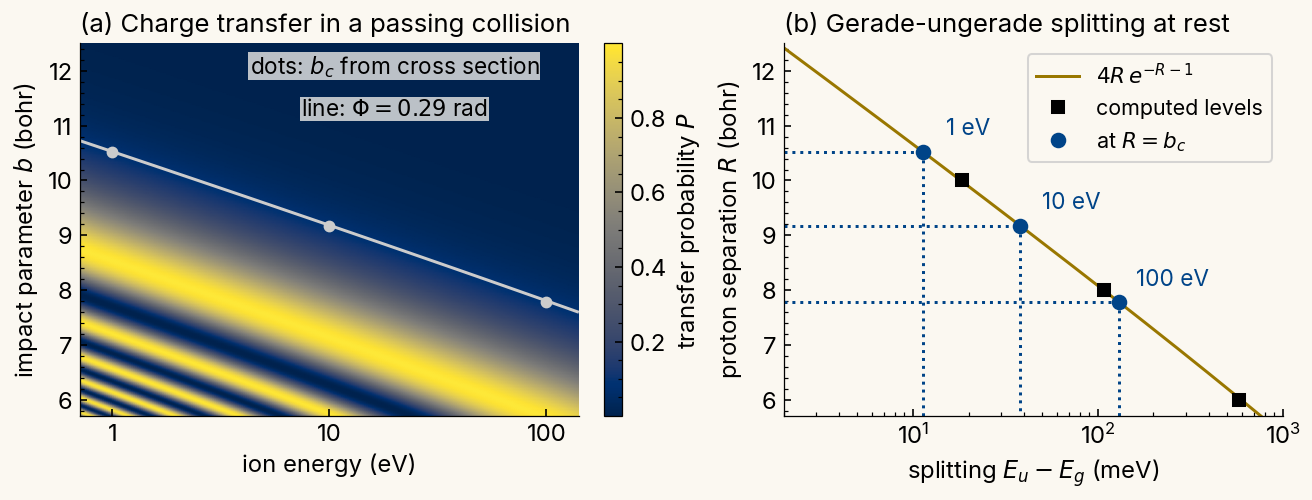

**Resonant charge transfer and level splitting.** In H⁺ + H collisions, the cross section $\sigma$ for electron transfer probes the same quantity as the spectrum of H₂⁺: the splitting $\Delta = E_u - E_g$ between the lowest even and odd electronic states. A beam experiment gives $\sigma$; spectroscopy gives access to $\Delta$.

For a straight path at speed $v$ and impact parameter $b$, the two states acquire a phase difference $2\Phi$, and the transfer probability is $P=\sin^2\Phi$. Below the grey line in panel (a), $P$ passes through a broad maximum and then oscillates ever faster about ½; above it, $P$ dies away. The cross section is therefore that of a half-filled disc, with radius $b_c=\sqrt{2\sigma/\pi}$. The dots, obtained from calculated cross sections, follow a line of constant phase, $\Phi=0.29$ rad.

This constancy turns a cross section into a point on the splitting curve. At large $b$ the phase builds up near closest approach, over a length of about $\sqrt{2\pi b}$, so in atomic units

$$\Delta(b_c)\approx\frac{2v\Phi}{\sqrt{2\pi b_c}}.$$

The cross section chiefly fixes the separation, and the speed chiefly fixes the splitting there. At 10 eV, $v=0.0200$; with $b_c$ read from panel (a), the formula gives about 42 meV. The vertical dotted line for 10 eV in panel (b) meets the axis slightly lower, because the large-$b$ formula underestimates the effective path length by nearly a tenth.

Each blue dot shows the asymptotic law $4Re^{-R-1}$ evaluated at $R=b_c$, so it would lie on the curve whatever the cross section. The law itself is tested by the black squares, from computed energy levels with the protons at rest.

The steepness of the law limits the inversion. Near 9 bohr, a 1 % error in $\sigma$ shifts $b_c$ by 0.5 %, but changes the splitting assigned to a given separation by about 4 %. Near 1 eV, path bending alone can alter $\sigma$ by up to about 3 %.